\section*{Optimum plate spacing at fixed pressure drop}

A stack of parallel plates fills a fixed volume: height $H$ across the plates, width $W$ along them and length $L$ in the flow direction. Gas enters at temperature $T_0$, and every plate is at $T_w=T_0+\Delta T$. Many narrow gaps offer a large surface but little flow; a few wide gaps offer a large flow but little surface. The problems below find the spacing $S$ that balances the two when the pressure drop $\Delta P$ is fixed.

\textbf{Premises and conventions.} The plates are isothermal and thin, so their thickness is neglected and the number of gaps is $n=H/S$, treated as continuous. Both faces of each gap exchange heat; the edges of the stack do not. The flow is laminar and steady, with constant density $\rho$, viscosity $\mu$, specific heat $c_p$ and thermal conductivity $k$. Further, $\nu=\mu/\rho$, $\alpha=k/(\rho c_p)$ and $\mathrm{Pr}=\nu/\alpha$. The symbol $\Delta P$ means the frictional part of the pressure drop: $\Delta P$ times the open area equals the total shear force on the walls. Pressure spent on changing the momentum of the gas is counted separately, in Problem 6.

\subsection*{Problem 1. Narrow gaps}

Find the heat $Q_a$ removed when the gaps are so narrow that the flow is fully developed and the gas leaves at the plate temperature.

\textbf{Solution.} Let $y$ run from one plate to the next. The force balance $\mu u''=-\Delta P/L$ with $u(0)=u(S)=0$ gives
\begin{equation}
u=\frac{\Delta P}{2\mu L}\,y(S-y),\qquad
U_a=\frac1S\int_0^S u\,dy=\frac{S^2\Delta P}{12\mu L}.
\end{equation}
All gaps together have the open area $HW$. Each unit of gas volume takes up the heat $\rho c_p\Delta T$, so
\begin{equation}
Q_a=\rho c_p U_a HW\,\Delta T=\frac{k\,\Delta T\,HW}{\alpha}\,\frac{S^2\Delta P}{12\mu L}.
\end{equation}
Define the dimensionless pressure drop, the scaled spacing and a heat scale:
\begin{equation}
\mathrm{Be}=\frac{\Delta P\,L^2}{\mu\alpha},\qquad
\sigma=\frac SL\,\mathrm{Be}^{1/4},\qquad
Q_*=\frac{k\,\Delta T\,HW}{L}\,\mathrm{Be}^{1/2}.
\end{equation}
Then
\begin{equation}
\frac{Q_a}{Q_*}=\frac{\sigma^2}{12}.
\end{equation}
In this limit the heat grows with the square of the spacing.

\subsection*{Problem 2. Gas speed in wide gaps}

In wide gaps each plate face carries its own thin boundary layer below a core of uniform speed $U_b$. Find $U_b$ at fixed $\Delta P$.

\textbf{Solution.} Each face is treated as a flat plate in a uniform stream, with the streamwise pressure gradient neglected inside the layer. Blasius's similarity solution then applies. Its function $f(\eta)$ obeys
\begin{equation}
2f'''+ff''=0,\qquad f(0)=f'(0)=0,\qquad f'(\infty)=1,
\end{equation}
and numerical solution gives $f''(0)=$ 0.332. The shear stress at distance $x$ from the leading edge is $\tau=f''(0)\,\mu U_b\sqrt{U_b/(\nu x)}$. Its mean over the plate is
\begin{equation}
\bar\tau=\frac1L\int_0^L\tau\,dx=b\,\rho U_b^2\,\mathrm{Re}_L^{-1/2},\qquad
b=2f''(0),\qquad \mathrm{Re}_L=\frac{U_bL}{\nu},
\end{equation}
with $b=$ 0.664. One gap has two faces, so the friction balance per unit width reads
\begin{equation}
\Delta P\,S=2L\bar\tau .
\end{equation}
Inserting $\bar\tau$ and $U_b=\nu\,\mathrm{Re}_L/L$ gives
\begin{equation}
\mathrm{Re}_L^{3/2}=\frac{\Delta P\,S\,L}{2b\,\rho\nu^2},\qquad
U_b=\frac{\nu}{L}\left(\frac{\Delta P\,S\,L}{2b\,\rho\nu^2}\right)^{2/3}.
\end{equation}

The layer thickness scales as $L\,\mathrm{Re}_L^{-1/2}$, hence as $S^{-1/3}$. Its ratio to the gap scales as $S^{-4/3}$ and tends to zero as $S$ grows. Separate layers are therefore the consistent picture at large spacing.

\subsection*{Problem 3. Heat removed in wide gaps}

Find the heat $Q_b$ in the same limit. Relate heat transfer to friction by the Chilton--Colburn analogy, adopted here as a premise for the laminar layers:
\begin{equation}
\frac{\bar h}{\rho c_pU_b}\,\mathrm{Pr}^{2/3}=\frac{\bar\tau}{\rho U_b^2}.
\end{equation}

\textbf{Solution.} The analogy gives the mean heat transfer coefficient $\bar h=c_p\bar\tau\,\mathrm{Pr}^{-2/3}/U_b$. The core stays at $T_0$, and the $H/S$ gaps have the total surface $2LWH/S$. With the friction balance $2L\bar\tau=\Delta P\,S$,
\begin{equation}
Q_b=\frac{2LWH}{S}\,\bar h\,\Delta T
=\frac{HW\,c_p\,\Delta P\,\Delta T}{\mathrm{Pr}^{2/3}\,U_b}.
\end{equation}
At fixed pressure drop the heat is inversely proportional to the gas speed in this limit: a wider gap raises the speed but removes more surface than the speed makes up for.

To express $Q_b$ by the spacing, insert $U_b$ from Problem 2:
\begin{equation}
Q_b=(2b)^{2/3}HW\,\Delta T\;
c_p\,\rho^{2/3}\nu^{1/3}\,\mathrm{Pr}^{-2/3}\;
\frac{(\Delta P\,L)^{1/3}}{S^{2/3}} .
\end{equation}
Since $\rho c_p=k/\alpha$ and $\mathrm{Pr}=\nu/\alpha$, the group of properties is
\begin{equation}
c_p\,\rho^{2/3}\nu^{1/3}\,\mathrm{Pr}^{-2/3}
=\frac k\alpha\,\rho^{-1/3}\nu^{-1/3}\alpha^{2/3}
=\frac{k}{(\mu\alpha)^{1/3}} .
\end{equation}
In the scaled variables this becomes
\begin{equation}
\frac{Q_b}{Q_*}=(2b)^{2/3}\,\sigma^{-2/3}.
\end{equation}

\subsection*{Problem 4. Intersecting the two limits}

Estimate the heat at any spacing by the smaller of $Q_a$ and $Q_b$. Find the spacing that maximizes this estimate, and its scaling with length and pressure.

\textbf{Solution.} $Q_a$ rises with $\sigma$ and $Q_b$ falls. Left of their crossing the smaller one is $Q_a$, right of it $Q_b$, so the estimate peaks at the crossing:
\begin{equation}
\frac{\sigma^2}{12}=(2b)^{2/3}\sigma^{-2/3}
\quad\Longrightarrow\quad
\sigma^{8/3}=12\,(2b)^{2/3}.
\end{equation}
Raising both sides to the power $3/8$ gives
\begin{equation}
\boxed{\,S_{\mathrm{opt}}=C\,L\,\mathrm{Be}^{-1/4},\qquad C=12^{3/8}(2b)^{1/4}\,}
\end{equation}
with $C=$ 2.73. Written out,
\begin{equation}
S_{\mathrm{opt}}=C\,L^{1/2}\left(\frac{\mu\alpha}{\Delta P}\right)^{1/4}.
\end{equation}
A sink twice as long needs gaps wider by the factor $2^{1/2}$. Twice the pressure drop calls for gaps narrower by the factor $2^{-1/4}$. The height, the width and the temperature difference drop out.

The heat at the crossing is
\begin{equation}
Q_\times=\frac{C^2}{12}\,Q_* ,
\end{equation}
where $C^2/12=$ 0.619. Because $Q_*$ contains $\mathrm{Be}^{1/2}$, a stack that is re-spaced for each pressure drop removes heat in proportion to $\Delta P^{1/2}$.

The two sides of the peak differ in steepness. A gap narrower than $S_{\mathrm{opt}}$ by a factor $r<1$ multiplies the estimate by $r^2$; a gap wider by a factor $r>1$ multiplies it by $r^{-2/3}$. For $r=3/4$ and $r=5/4$ the factors are 0.562 and 0.862. In this estimate, an error towards wide gaps costs less than an equal error towards narrow ones.

\subsection*{Problem 5. Testing the corner with a smooth curve}

The estimate has a sharp corner at its peak. Replace it by a model with a smooth maximum: the velocity profile is parabolic from the inlet on, but the gas temperature develops along the gap. Axial conduction and viscous heating are neglected. How much heat does the spacing of Problem 4 lose against the maximum of this model?

\textbf{Solution.} Let $\zeta$ run from $-1$ to $1$ across the gap and let $\Theta=(T_w-T)/\Delta T$. With $u=\tfrac32U_a(1-\zeta^2)$ the energy equation is
\begin{equation}
(1-\zeta^2)\frac{\partial\Theta}{\partial X}=\frac{\partial^2\Theta}{\partial\zeta^2},
\qquad X=\frac{8\alpha x}{3U_aS^2}.
\end{equation}
At the outlet, $x=L$, the speed from Problem 1 gives $X_L=32/\sigma^4$. Separation of variables leads to modes $\varphi_m(\zeta)\,e^{-\lambda_m^2X}$ with
\begin{equation}
\varphi_m''+\lambda_m^2(1-\zeta^2)\varphi_m=0,\qquad \varphi_m(\pm1)=0 .
\end{equation}
The even solutions are $e^{-\lambda\zeta^2/2}\,{}_1F_1\!\left(\tfrac{1-\lambda}{4};\tfrac12;\lambda\zeta^2\right)$. Their zeros at $\zeta=1$ give $\lambda_1=$ 1.68 and $\lambda_2=$ 5.67.

Starting from $\Theta=1$, the flow-weighted mean at the outlet is
\begin{equation}
\Theta_{\mathrm{out}}=\sum_m G_m e^{-\lambda_m^2X_L},\qquad
G_m=\frac{\left[\int_0^1(1-\zeta^2)\varphi_m\,d\zeta\right]^2}
{\tfrac23\int_0^1(1-\zeta^2)\varphi_m^2\,d\zeta}.
\end{equation}
The weights are positive and sum to 1, and $G_1=$ 0.910. All later modes together therefore contribute at most $(1-G_1)e^{-\lambda_2^2X_L}$. Keeping the first mode,
\begin{equation}
\frac{Q}{Q_*}=\frac{\sigma^2}{12}\left(1-G_1e^{-z}\right),\qquad
z=\frac{32\lambda_1^2}{\sigma^4}.
\end{equation}
Setting the derivative with respect to $\sigma^2$ to zero yields
\begin{equation}
e^{z}=G_1(1+2z).
\end{equation}
The root at the maximum is $z=$ 1.01, which corresponds to $\sigma=$ 3.07. There the bound on the dropped modes is 9 × 10⁻⁷, and it is smaller still at the narrower spacing $\sigma=C$.

At $\sigma=C$ the smooth model gives $Q/Q_*=$ 0.510, against 0.527 at its own maximum. The simple rule thus places the gap somewhat too narrow for this model and loses 3.3 percent of the heat. The crossing value $C^2/12$ itself is too high by the factor 1.21, because the gas leaves before it has reached the plate temperature. The rule serves for the spacing; the smooth model gives the more cautious heat.

The smaller of the two limits is compared with the one-mode smooth model, both as $Q/Q_*$ against the scaled spacing $\sigma$, so that no gas property or stack dimension has to be fixed. The curves coincide for narrow gaps. Near the corner the smooth model runs lower, and its flat maximum lies at a somewhat wider spacing than $\sigma=C$.

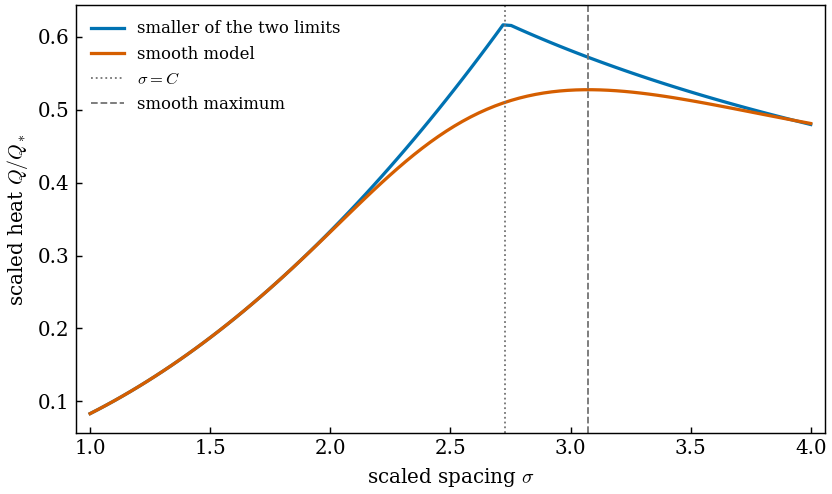

\subsection*{Problem 6. From friction to supply pressure}

A plenum of still gas feeds the stack, which discharges at ambient pressure. What plenum overpressure $\Delta P_s$ does the optimum stack need?

\textbf{Solution.} Take the developed flow of Problem 1 over the whole length, with no loss ahead of the gaps. The plenum must then supply friction and the kinetic energy that leaves with the gas. Per unit volume of gas, the latter is
\begin{equation}
\frac{\rho}{2}\,\frac{\int u^3\,dy}{\int u\,dy}
=\frac{\rho U_a^2}{2}\int_0^1\left[\tfrac32(1-\zeta^2)\right]^3d\zeta
=\frac{27}{35}\,\rho U_a^2 .
\end{equation}
At $S=S_{\mathrm{opt}}$, Problem 1 gives $U_a^2=C^4\alpha\,\Delta P/(144\mu)$. Hence
\begin{equation}
\Delta P_s=\chi\,\Delta P,\qquad
\chi=1+\frac{27\,C^4}{35\cdot144\,\mathrm{Pr}} .
\end{equation}
The ratio $\chi$ depends on the gas through $\mathrm{Pr}$ but not on length or pressure. If the plenum overpressure is the prescribed quantity, the friction part is $\Delta P_s/\chi$. The optimum gap is then wider by $\chi^{1/4}$ than the value found by inserting $\Delta P_s$ for $\Delta P$.

\subsection*{Problem 7. A copper heat sink for a server}

A copper heat sink is 90 mm long in the flow direction, and the frictional pressure drop is 50 Pa. Find the plate spacing, the number of gaps and the heat removed. How does the spacing change if 50 Pa is the plenum overpressure instead?

\textbf{Solution.} The copper plates are taken as thin and isothermal, so no property of copper enters. The coolant is a model gas with assumed properties similar to those of warm air: $\rho=$ 1.1 kg/m$^3$, $c_p=$ 1000 J/(kg\,K), $k=$ 0.027 W/(m\,K) and $\mu=$ 1.9 × 10⁻⁵ Pa\,s. The stack has an assumed height $H=$ 80 mm, an assumed width $W=$ 30 mm and an assumed temperature difference $\Delta T=$ 40 K.

\emph{Step 1: properties.} The diffusivity is $\alpha=$ 2.45 × 10⁻⁵ m$^2$/s and $\mathrm{Pr}=$ 0.704. The dimensionless pressure drop is $\mathrm{Be}=$ 8.68 × 10⁸.

\emph{Step 2: spacing.} The boxed formula gives
\begin{equation}
S_{\mathrm{opt}}=C\,L\,\mathrm{Be}^{-1/4}=1.43\ \mathrm{mm},
\end{equation}
and $H/S_{\mathrm{opt}}$ rounds to 56 gaps.

\emph{Step 3: laminar flow.} At this spacing the two limits give the speeds $U_a=$ 4.98 m/s and $U_b=$ 11.5 m/s. The higher one gives $2SU_b/\nu=$ 1910 and $U_bL/\nu=$ 6.01 × 10⁴. Both lie below the assumed laminar limits of 2300 for the gap and 500000 for the plate, so the laminar premise is met under these criteria.

\emph{Step 4: heat.} The crossing of the limits gives $Q_\times=$ 526 W. The smooth model of Problem 5 gives 433 W at the same spacing, and this is the value to carry into a thermal budget for the model sink.

\emph{Step 5: supply pressure.} With $\chi=$ 1.42, a frictional drop of 50 Pa needs a plenum overpressure of 71.0 Pa. If the plenum supplies 50 Pa in all, friction receives 35.2 Pa, and the optimum spacing becomes
\begin{equation}
\chi^{1/4}S_{\mathrm{opt}}=1.56\ \mathrm{mm}.
\end{equation}
In that case the heat at the re-spaced optimum falls by the factor $\chi^{-1/2}$, to 363 W in the smooth model. The meaning of the quoted pressure therefore has to be settled before the plates are spaced.